## A Parsons–Zobel plot at the wrong constant

A Bi(111) contact-metal film stands in LiBF$_4$ in acetonitrile at 298 K. The model has a fully dissociated $z{:}z$ electrolyte with $z=1$, point ions in a uniform dielectric, no specific adsorption, and a charge-free inner layer of constant capacitance $C_H$. All capacitances are differential and per area. The electrode potential $\psi_0$ is counted from the potential of zero charge, and $\sigma$ is the charge density of the metal. Assumed parameters are the relative permittivity $\varepsilon=$ 36 and $C_H=$ 0.10 F m$^{-2}$; the readings below are generated from this model.

### Wrong attempt

**This attempt is wrong.** The capacitance $C$ is read at $\psi_0=$ 0.10 V in two solutions. The charge in the stronger one is $\sigma_1=$ 0.00628 C m$^{-2}$. "The potential is the same, so the charge is the same." With $\sigma=\sigma_1$ in both solutions,

$$C_d=\frac{ze}{2kT}\sqrt{\sigma^2+8\varepsilon\varepsilon_0kTn_0}$$

gives the abscissas, where $n_0$ is the number density of each ion in the bulk:

| Concentration (mol m$^{-3}$) | $1/C$ (m$^2$ F$^{-1}$) | $1/C_d$ at $\sigma_1$ (m$^2$ F$^{-1}$) |
|---|---|---|
| 10 | 15.1 | 5.07 |
| 1 | 21.2 | 7.59 |

The line through the points has intercept 2.67 m$^2$ F$^{-1}$, hence "$C_H=$ 0.374 F m$^{-2}$".

### Symptom and faulty line

The slope is 2.45, whereas $1/C=1/C_H+1/C_d$ demands 1. The faulty line is "the potential is the same, so the charge is the same". In the weaker solution the charge is in fact 0.00381 C m$^{-2}$.

### Mended derivation

Let $x$ run from the inner-layer boundary into the solution, with $\psi=0$ in the bulk. The Poisson–Boltzmann equation is

$$\psi''=\frac{2zen_0}{\varepsilon\varepsilon_0}\sinh\frac{ze\psi}{kT}.$$

Multiplying by $2\psi'$ and integrating from the bulk, where $\psi'=0$, gives

$$\psi'^2=\frac{8n_0kT}{\varepsilon\varepsilon_0}\sinh^2\frac{ze\psi}{2kT}.$$

At the boundary $\psi=\psi_d$ and $\sigma=-\varepsilon\varepsilon_0\psi'$, so

$$\sigma=\sqrt{8\varepsilon\varepsilon_0kTn_0}\,\sinh\frac{ze\psi_d}{2kT}.$$

Differentiation gives the $C_d=d\sigma/d\psi_d$ used above. The inner layer adds a drop $\sigma/C_H$:

$$\psi_0=\frac{\sigma}{C_H}+\psi_d(\sigma,n_0),\qquad \frac1C=\frac{\partial\psi_0}{\partial\sigma}\bigg|_{n_0}=\frac1{C_H}+\frac1{C_d}.$$

Holding $\psi_0$ instead of $\sigma$ gives

$$\frac{\partial\sigma}{\partial n_0}\bigg|_{\psi_0}=C\,\frac{kT}{zen_0}\tanh\frac{ze\psi_d}{2kT},$$

which is positive for $\sigma>0$: the charge changes with concentration.

The charge can be found for each solution from $\sigma(\psi_0)=\int_0^{\psi_0}C\,d\psi_0'$, and the capacitances compared at equal $\sigma$. The weaker solution reaches $\sigma_1$ at $\psi_0=$ 0.147 V, where $1/C=$ 17.6 m$^2$ F$^{-1}$. With this reading the slope is 1 and the intercept is $1/C_H=$ 10.0 m$^2$ F$^{-1}$.

The reciprocal capacitance $1/C$ is plotted against $1/C_d$ at $\sigma_1=$ 0.00628 C m$^{-2}$, with $T=$ 298 K, $\varepsilon=$ 36 and $C_H=$ 0.10 F m$^{-2}$ held fixed. Both lines pass through the point of the stronger solution, but the one drawn through the readings at equal $\psi_0$ is steeper and meets the vertical axis at 2.67 m$^2$ F$^{-1}$, well below the intercept 10.0 m$^2$ F$^{-1}$ of the line at equal $\sigma$.

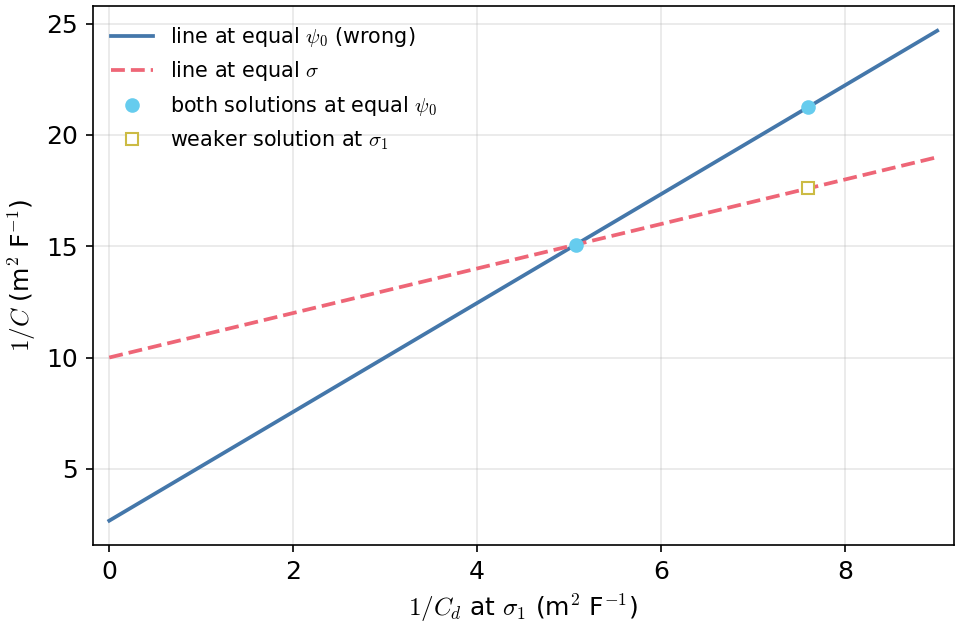

If $C_H$ depends on $\sigma$ but not on $n_0$, the inner-layer drop is $\int_0^\sigma d\sigma'/C_H(\sigma')$, whose derivative is again $1/C_H$, and fixed $\sigma$ keeps the intercept common to all concentrations. For constant $C_H$, $C\to C_H$ as $|\sigma|\to\infty$ or $n_0\to\infty$, because $C_d\to\infty$.

### Size of the error

In this model of the Bi(111) interface, the constant-potential attempt overestimates $C_H$ by a factor of 3.74.